\section*{Diamond growth shapes: the assumption of a point seed}

\subsection*{The geometry}

Take a diamond crystal bounded by $\{100\}$ and $\{111\}$ planes. Each plane advances along its normal at the constant speed of its family, $v_{100}$ or $v_{111}$, and the growth parameter is $\alpha=\sqrt3\,v_{100}/v_{111}$. Put the origin at the centre and the axes along the cube axes. With the planes at distances $h_{100}$ and $h_{111}$, the crystal is the region
\begin{equation}
|x|,|y|,|z|\le h_{100},\qquad |x|+|y|+|z|\le s\,h_{100},\qquad s\equiv\frac{\sqrt3\,h_{111}}{h_{100}}.
\end{equation}
For $s\ge3$ the $\{111\}$ planes cut nothing off the cube. For $s\le1$ the $\{100\}$ planes cut nothing off the octahedron.

\medskip\noindent\textbf{Predict.} Between these limits, which point lies farthest from the centre?

\medskip
By symmetry take $x\ge y\ge z\ge0$. Moving length from a smaller coordinate to a larger one preserves their sum and raises $x^2+y^2+z^2$. So fill $x$ up to $h_{100}$, then $y$, then $z$, until the sum reaches $s\,h_{100}$. This gives the vertex
\begin{equation}\label{eq:vertex}
\mathbf R=h_{100}\times
\begin{cases}
(1,\,1,\,s-2), & 2\le s\le3,\\
(1,\,s-1,\,0), & 1\le s\le2.
\end{cases}
\end{equation}

\subsection*{Where the assumption enters}

\noindent\textbf{Predict.} The ratio $s$ contains distances, while $\alpha$ contains speeds. What connects them?

\medskip
Assume that the crystal starts from a point at $t=0$. Then $h_{100}=v_{100}t$ and $h_{111}=v_{111}t$, so $s$ has the constant value $s_0=3/\alpha$. The shape is a cube for $\alpha\le1$ and an octahedron for $\alpha\ge3$. Since $\mathbf R$ is proportional to $t$, it also gives the direction of fastest growth: $[1,1,3/\alpha-2]$ for $1\le\alpha\le3/2$ and $[1,3/\alpha-1,0]$ for $3/2\le\alpha\le3$.

\subsection*{Dropping the assumption}

Start instead from a seed with $h_{100}=r$ and $s=\sigma$. From here on take $1<\sigma<2$ and $3/2<\alpha<3$. After the $\{100\}$ faces have advanced by $L=v_{100}t$,
\begin{equation}
h_{100}=r+L,\qquad \sqrt3\,h_{111}=\sigma r+s_0L.
\end{equation}

\medskip\noindent\textbf{Predict.} Can the growing crystal switch between the two cases of Eq.~\eqref{eq:vertex}?

\medskip
With $\varepsilon=r/L$, division gives
\begin{equation}\label{eq:s}
s=\frac{\sigma r+s_0L}{r+L}=s_0+(\sigma-s_0)\frac{\varepsilon}{1+\varepsilon}.
\end{equation}
This is a weighted mean of two numbers between 1 and 2, so the second case holds throughout growth.

The growth parameter read from the shape with the point-seed formula is $\alpha_{\rm app}=3/s$. The angle $\theta$ between $\mathbf R$ and $[100]$ obeys $\tan\theta=s-1$, and its point-seed value obeys $\tan\theta_0=s_0-1$. For $\varepsilon\ll1$, insert $s=s_0+(\sigma-s_0)\varepsilon+O(\varepsilon^2)$ to obtain the first corrections:
\begin{equation}
\alpha_{\rm app}=\alpha-\alpha\left(\frac{\alpha\sigma}{3}-1\right)\varepsilon+O(\varepsilon^2),
\end{equation}
\begin{equation}
\theta=\theta_0+\frac{\sigma-s_0}{1+(s_0-1)^2}\,\varepsilon+O(\varepsilon^2).
\end{equation}
Both vanish for $\sigma=s_0$, when the seed already has the growth shape.

\medskip\noindent\textbf{Predict.} Does the direction of fastest growth turn along with $\mathbf R$?

\medskip
It does not. Equations~\eqref{eq:vertex} and \eqref{eq:s} give
\begin{equation}
\mathbf R=r\,(1,\sigma-1,0)+L\,(1,s_0-1,0),\qquad
\frac{d\mathbf R}{dt}=v_{100}\,(1,s_0-1,0).
\end{equation}
The seed shifts the path of the vertex and leaves its velocity unchanged.

For a film, take identical seeds of different orientations centred on one plane, and let the top of each grain grow untouched by its neighbours. A grain's height is the largest projection of its vertices on the film normal, and all vertices are equivalent by symmetry. The tallest grain therefore has $\mathbf R$ along the normal, and its $(100)$ facet is tilted by $\theta$ from the film plane. The fastest-rising grain has $d\mathbf R/dt$ along the normal, and its tilt is $\theta_0$.

The $(100)$ facet is the square $|y|+|z|\le(s-1)h_{100}$. Its edge is $w=\sqrt2\,(s-1)h_{100}$, or
\begin{equation}\label{eq:w}
w=w_0\left[1+(\sigma-1)\frac{\alpha}{3-\alpha}\,\varepsilon\right],\qquad w_0=\sqrt2\,(s_0-1)L,
\end{equation}
with no higher terms in $\varepsilon$.

\subsection*{Size in a strongly $\langle100\rangle$-textured film}

Take $\alpha=2.8$, for which the fastest direction is $[1,0.0714,0]$. Assume a model seed with all faces at the same distance $r=50$~nm from its centre, so that $\sigma=\sqrt3$. At $L=2000$~nm this gives $\varepsilon=0.025$. The corrections below belong to this model seed.

\medskip\noindent\textbf{Predict.} Will the relative changes of $\alpha_{\rm app}$, $\theta$ and $w$ all be comparable to $\varepsilon$?

\begin{center}
\begin{tabular}{lccc}
\hline
 & point seed & first order & unexpanded\\
\hline
$\alpha_{\rm app}$ & 2.800 & 2.757 & 2.759\\
$\theta$ (degrees) & 4.09 & 5.03 & 5.00\\
$w$ (nm) & 202 & 254 & 254\\
\hline
\end{tabular}
\end{center}

By the unexpanded values, $\alpha_{\rm app}$ falls by 1.5\%, whereas the tilt of the tallest grain rises by 22\% and the facet edge by 26\%. The first-order tilt exceeds the unexpanded one by $0.024^\circ$.

The larger relative changes arise because $\tan\theta_0$ and $w_0$ are both proportional to $s_0-1=(3-\alpha)/\alpha$, which vanishes at the octahedron limit. In Eq.~\eqref{eq:w} the seed term is thus multiplied by $\alpha/(3-\alpha)=14$.

The changes in $\theta$ and $w$ climb far above $\varepsilon$ as $\alpha$ approaches the octahedron limit, while the change in $\alpha_{\rm app}$ stays below it. The curves show the sizes of these unexpanded relative changes against $\alpha$ on a logarithmic scale, with $\sigma=\sqrt3$ and $\varepsilon=0.025$ held fixed. The vertical line marks the film of the table, $\alpha=2.8$.

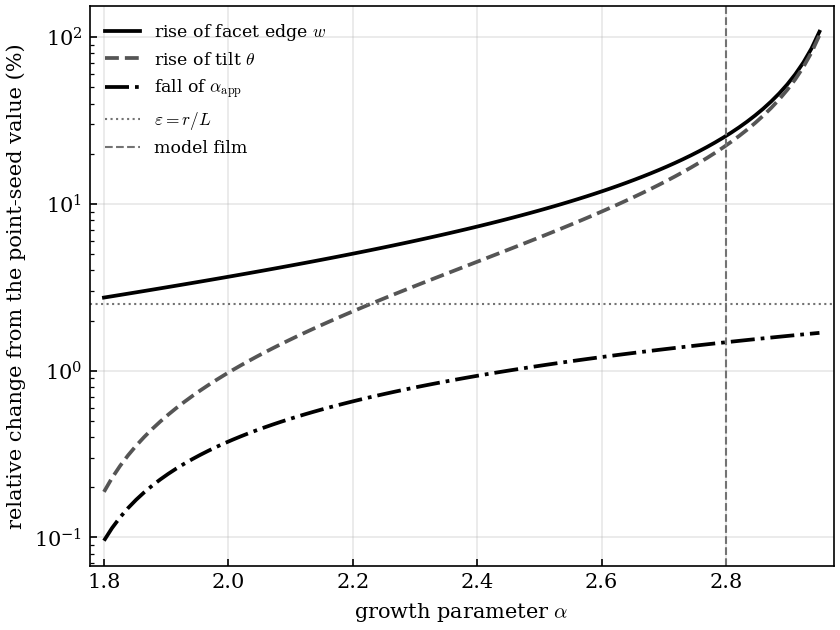

\medskip\noindent\textbf{Predict.} How far must the faces advance before $\tan\theta$ lies within a fraction $\eta$ of $\tan\theta_0$?

\medskip
Equation~\eqref{eq:s} gives $\tan\theta-\tan\theta_0=(\sigma-s_0)\,r/(r+L)$. For $\sigma>s_0$ the condition is therefore
\begin{equation}
\frac{L}{r}\ge\frac{\sigma-s_0}{\eta\,(s_0-1)}-1.
\end{equation}
With $\eta=0.1$, the model film needs $L/r\ge91.5$, which is 2.3 times the advance used in the table.